## Carbon dissolution and the delay of poisoning: response to changed conditions

### Model and conventions

Nickelocene, Ni(C$_5$H$_5$)$_2$, decomposes on a thick nickel substrate at $T$ = 700 K, and its ring fragments leave atomic carbon behind. This carbon either occupies a surface site or dissolves in the metal. The surface counts as poisoned when the fraction $\theta$ of its sites that hold carbon reaches a threshold $q$. The time $t_p$ at which this happens follows from five premises.

1. The net flux $J$ of carbon atoms, counted per unit area after any loss to the gas, is constant from $t=0$ and independent of $\theta$.
2. The metal fills the half-space $z>0$ and is initially free of carbon. Its surface stays at $z=0$, so the nickel brought by the precursor is not counted. No carbide or graphite forms.
3. The dissolved carbon is dilute: its concentration $c(z,t)$ is far below the density $N_s$ of interstitial sites. Its diffusivity $D=D_0e^{-E_D/kT}$ is independent of $c$. Here $k$ is Boltzmann's constant.
4. The surface is in equilibrium with the metal just beneath it. The segregation free energy $G=g_s-g_b$ is the standard free energy of a carbon atom on a surface site minus that on an interstitial site. It is negative and independent of $\theta$ and $T$.
5. The carbon held by the surface, $\Gamma\theta$ per unit area for a surface site density $\Gamma$, is left out of the carbon balance, so the whole flux $J$ enters the metal. The last section computes the first-order correction to this premise.

### The delay

Let $j(s)$ be the flux into the metal at time $s$. The amount $j(s)\,ds$ spreads over $z>0$ as a half Gaussian, and superposition of these contributions gives

$$c(z,t)=\int_0^t \frac{j(s)}{\sqrt{\pi D(t-s)}}\,\exp\left[-\frac{z^2}{4D(t-s)}\right]ds. \tag{1}$$

For $j=J$ the integral is

$$c(z,t)=2J\sqrt{\frac{t}{\pi D}}\;e^{-z^2/4Dt}-\frac{Jz}{D}\,\operatorname{erfc}\frac{z}{2\sqrt{Dt}}.$$

This profile obeys $\partial_tc=D\,\partial_z^2c$, carries the flux $-D\,\partial_zc=J$ at $z=0$, and contains the dose $Jt$. The subsurface concentration, and the storage depth $\ell$ defined as the dose divided by that concentration, are

$$c(0,t)=2J\sqrt{\frac{t}{\pi D}},\qquad \ell(t)=\frac{Jt}{c(0,t)}=\frac12\sqrt{\pi Dt}. \tag{2}$$

With one atom allowed per site, the chemical potential of surface carbon is $g_s+kT\ln[\theta/(1-\theta)]$. That of dilute dissolved carbon is $g_b+kT\ln(c/N_s)$. By premise 4 they are equal at $z=0$, so the coverage reaches $q$ when the subsurface concentration reaches

$$c_q=N_s\,u\,e^{G/kT},\qquad u=\frac{q}{1-q}. \tag{3}$$

Setting $c(0,t_p)=c_q$ in Eq. (2) gives the delay:

$$t_p=\frac{\pi Dc_q^2}{4J^2}=\frac{\pi D_0N_s^2u^2}{4J^2}\,\exp\left(-\frac{E_D-2G}{kT}\right). \tag{4}$$

The reference state has $q=1/2$ and the following assumed parameters. All times and ratios below belong to this model of carbon in nickel.

| Assumed parameter | Value |
|---|---|
| Carbon flux $J$ | 2 × 10¹² cm$^{-2}$ s$^{-1}$ |
| Diffusion prefactor $D_0$ | 0.2 cm$^2$ s$^{-1}$ |
| Diffusion barrier $E_D$ | 1.5 eV |
| Segregation free energy $G$ | −0.4 eV |
| Interstitial site density $N_s$ | 9 × 10²² cm$^{-3}$ |
| Surface site density $\Gamma$ | 10¹⁵ cm$^{-2}$ |

With $kT$ = 60.3 meV these give $D$ = 3.17 × 10⁻¹² cm$^2$ s$^{-1}$ and $c_q/N_s$ = 0.00132. The delay is $t_p$ = 8780 s, and the storage depth at that time is $\ell$ = 1480 nm. A surface that kept all the arriving carbon would be poisoned after $\Gamma q/J$ = 250 s, so dissolution lengthens the time by a factor of 35.

### Question

Starting each time from the reference state, predict the sign and size of the change in $t_p$, first by reasoning and then by calculation.

- **(a)** The carbon flux is doubled.
- **(b)** The temperature is raised by 20 K at fixed flux.
- **(c)** The surface binds carbon more strongly by 30 meV, with the bulk unchanged.
- **(d)** The threshold is raised from $q=1/2$ to $q=2/3$.
- **(e)** The metal, taken as a crystal with a (001) surface, is given a uniform elastic biaxial tensile strain $\varepsilon$ = 0.1 %. Each dissolved atom expands the lattice isotropically by an assumed relaxation volume $\Omega$ = 6 Å$^3$, while $D$, $N_s$ and $g_s$ are held fixed.
- **(f)** The thick metal is replaced by a film of thickness $L$ = 1000 nm on a barrier that admits no carbon.

For (e), use the compiled room-temperature elastic constants of nickel (Blaschke), $C_{11}$ = 248.1 GPa, $C_{12}$ = 154.9 GPa, and assume that they hold at the working temperature.

### Prediction by reasoning

At the moment of poisoning the dose equals the threshold concentration times the storage depth:

$$Jt_p=c_q\,\ell,\qquad \ell\propto\sqrt{Dt_p}.$$

A higher $c_q$ or a lower $J$ lengthens the time needed to fill a given depth. During the longer time the carbon spreads deeper, which lengthens the time again. Because $\ell$ grows as $\sqrt{t}$, the two effects together square any factor applied to $c_q/J$. A factor applied to $D$ enters to the first power.

**(a) Flux.** Faster delivery leaves less time for spreading, so the delay shortens. Doubling $J$ halves $c_q/J$ and should cut $t_p$ to one quarter.

**(b) Temperature.** Heating speeds up diffusion. Since $G<0$, it also raises $e^{G/kT}$, so more dissolved carbon is needed to maintain the same coverage. Both effects lengthen the delay. The logarithmic slope of Eq. (4) is

$$\frac{\partial\ln t_p}{\partial\ln T}=\frac{E_D-2G}{kT},$$

which equals 38.1. A rise of 2.86 % in $T$ should therefore add about 1.1 to $\ln t_p$ and roughly triple the delay.

**(c) Surface binding.** A more negative $G$ lets the surface reach the threshold in equilibrium with less dissolved carbon, so the delay shortens. The squaring doubles the energy shift in the exponent. Twice 30 meV is close to $kT$, so the delay should fall by a factor close to $e$.

**(d) Threshold.** The subsurface concentration follows the ratio $u$ of filled to empty sites. Raising $q$ from $1/2$ to $2/3$ takes $u$ from 1 to 2, so the delay should grow fourfold although the coverage grows by one third.

**(e) Strain.** An atom that expands the lattice has a lower free energy in a lattice under tension. Tension therefore favours dissolution, makes $G$ less negative and lengthens the delay. With $C_{11}$ as the scale of the stiffness, the shift in $G$ is of order $C_{11}\varepsilon\Omega$ = 9.3 meV. This suggests a factor of order $\exp(2C_{11}\varepsilon\Omega/kT)$ = 1.4.

**(f) Thickness.** Carbon flows inward, so its concentration is highest at the surface, and the film holds less than $c_qL$ per unit area at poisoning. The thick metal holds $c_q\ell$. Since $L<\ell$, the delay shortens, to less than $L/\ell$ = 0.676 of its reference value.

### Calculation

A prime marks a quantity after the change.

**(a)** Equation (4) gives $t_p'/t_p=(J/J')^2=1/4$. The dose $Jt_p$ accepted before poisoning is halved, and so is the storage depth. Equal doses delivered at different rates thus produce different coverages.

**(b)** At $T'$ = 720 K,

$$\frac{t_p'}{t_p}=\exp\left[\frac{E_D-2G}{k}\left(\frac1T-\frac1{T'}\right)\right],$$

with $E_D-2G$ = 2.3 eV. The ratio is 2.88, the product of 2.00 from $D$ and 1.45 from $c_q^2$. Setting the ratio equal to 4 shows that heating to 726 K would restore the delay lost in (a).

The sign depends on the condition of fixed flux. If instead $J\propto e^{-E_J/kT}$, the energy in the exponent becomes $E_D-2G-2E_J$. Heating then shortens the delay when $E_J$ exceeds $E_D/2-G$ = 1.15 eV.

**(c)** A shift $\Delta G$ at fixed $D$ and $T$ gives

$$\frac{t_p'}{t_p}=e^{2\Delta G/kT}. \tag{5}$$

For $\Delta G$ = −30 meV the ratio is 0.370. A shift of $-\tfrac12kT\ln2$ = −20.9 meV halves the delay.

**(d)** Equation (4) gives $t_p'/t_p=(u'/u)^2=4$. The same scaling, applied to any intermediate coverage, gives the whole history of the surface:

$$\theta(t)=\frac{u\sqrt{t/t_p}}{1+u\sqrt{t/t_p}}. \tag{6}$$

**(e)** Take tension as positive and the cube axes as coordinate axes. The free surface requires $\sigma_{zz}=2C_{12}\varepsilon+C_{11}\varepsilon_{zz}=0$, so $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$. The in-plane stresses are then

$$\sigma_{xx}=\sigma_{yy}=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},$$

with $M$ = 210 GPa. The mean normal stress is $\sigma_m=\tfrac23M\varepsilon$ = 140 MPa. It does work $\Omega\sigma_m$ when an atom is inserted, which lowers $g_b$ by that amount to first order in the stress. Hence $\Delta G=+\Omega\sigma_m$ = 5.23 meV, and Eq. (5) gives a ratio of 1.19. The estimate had the right sign but was too large, because $\tfrac23M$ is smaller than $C_{11}$. An equal compression gives the reciprocal ratio, 0.841.

**(f)** The barrier replaces the half-space of premise 2 by the condition $\partial_zc=0$ at $z=L$. The solution is

$$c(z,t)=\frac{Jt}{L}+\frac{JL}{D}\left[\frac12\left(1-\frac zL\right)^2-\frac16-\frac{2}{\pi^2}\sum_{n=1}^{\infty}\frac{\cos(n\pi z/L)}{n^2}\,e^{-n^2\pi^2Dt/L^2}\right].$$

The terms outside the sum satisfy the diffusion equation and both flux conditions. The cosine series carries no flux through either face and cancels those terms at $t=0$. Setting $c(0,t)=c_q$ and dropping the series gives

$$t_p'=\frac{c_qL}{J}-\frac{L^2}{3D}. \tag{7}$$

The first term, 5930 s, is the time to fill the film uniformly to $c_q$. The second, 1050 s, is subtracted because the surface concentration runs ahead of the mean. Since $\sum n^{-2}=\pi^2/6$, restoring the series adds at most $(L^2/3D)\exp(-\pi^2Dt_p'/L^2)$ = 2.4 × 10⁻⁴ s. The ratio $t_p'/t_p$ is 0.556, below the predicted bound.

The coverage $\theta$ is plotted against time on a logarithmic axis for the reference state at 700 K and for each change made alone; the delay is the time at which a curve crosses $q=1/2$, or, for (d), at which the reference curve crosses $q=2/3$. Changes (a), (b), (c) and (e) keep the shape of Eq. (6) and only shift the curve along the time axis by the factor $t_p'/t_p$. The curve for the 1000 nm film starts close to the reference and then rises more steeply, because the barrier stops the carbon from spreading deeper.

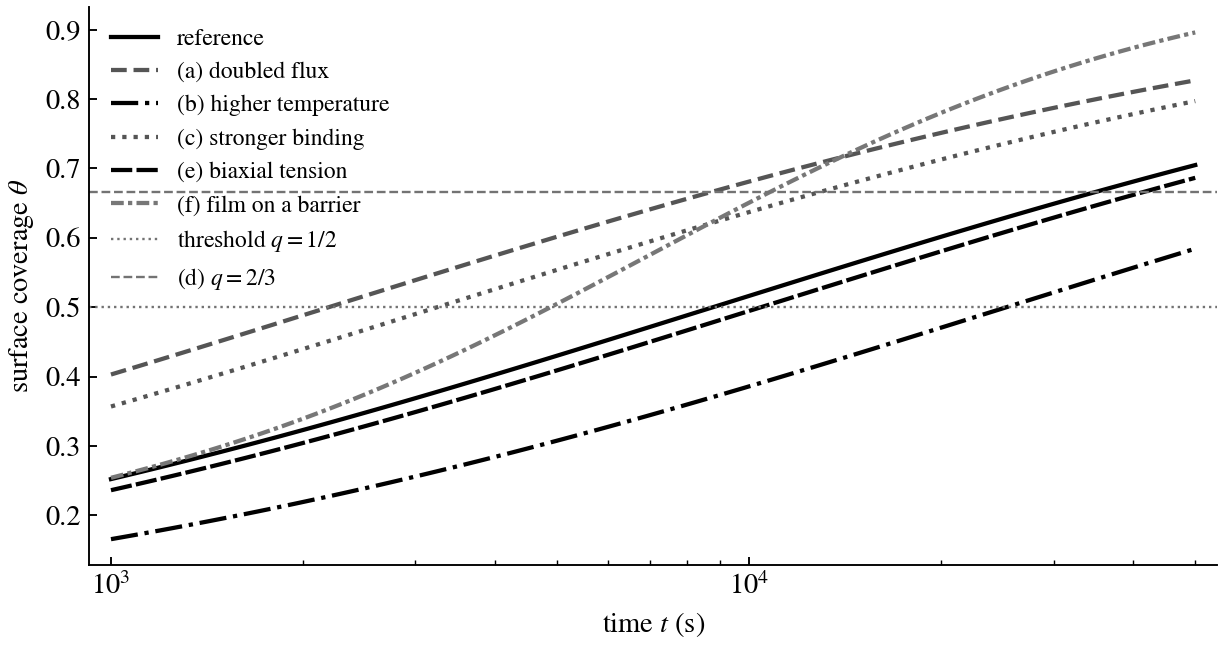

| Change | Predicted $t_p'/t_p$ | Calculated $t_p'/t_p$ | $t_p'$ (s) |
|---|---|---|---|
| (a) Doubled flux | 1/4 | 1/4 | 2190 |
| (b) Higher temperature | about 3 | 2.88 | 2.53 × 10⁴ |
| (c) Stronger surface binding | about $1/e$ | 0.370 | 3250 |
| (d) Higher threshold | 4 | 4 | 3.51 × 10⁴ |
| (e) Biaxial tension | of order 1.4 | 1.19 | 1.04 × 10⁴ |
| (f) Film on a barrier | below 0.676 | 0.556 | 4880 |

### Correction for the carbon held by the surface

Without premise 5, the flux into the thick metal is $j=J-\Gamma\,d\theta/dt$. By Eq. (1), the subsurface concentration at $t_p$ then falls short of $c_q$ by

$$\delta c=\frac{\Gamma}{\sqrt{\pi D}}\int_0^{t_p}\frac{d\theta/ds}{\sqrt{t_p-s}}\,ds.$$

To first order in $\Gamma$, the coverage in this integral is that of Eq. (6). The substitution $s=t_p\sin^2\varphi$ gives

$$\delta c=\frac{\Gamma\,w(u)}{\sqrt{\pi Dt_p}},\qquad w(u)=\int_0^{\pi/2}\frac{u\,d\varphi}{(1+u\sin\varphi)^2}.$$

By Eq. (2), the concentration is rising at the rate $J/\sqrt{\pi Dt_p}$, so the deficit is made up after the extra time

$$\delta t=\frac{\Gamma}{J}\,w(u). \tag{8}$$

Here $w(1)=2/3$ and $w(2)$ = 0.826. Equation (4) therefore requires $\Gamma w/J\ll t_p$ in addition to $c_q\ll N_s$.

In the reference state $\delta t$ = 333 s, or 3.8 % of $t_p$. Among changes (a) to (e), the relative correction is largest in (c), at 10 %, and $c_q/N_s$ is largest in (d), at 0.00264. Adding Eq. (8) to both the reference and the changed delay turns the five ratios into 0.259, 2.81, 0.393, 3.90 and 1.18. Each has moved toward unity, and each response keeps its predicted sign.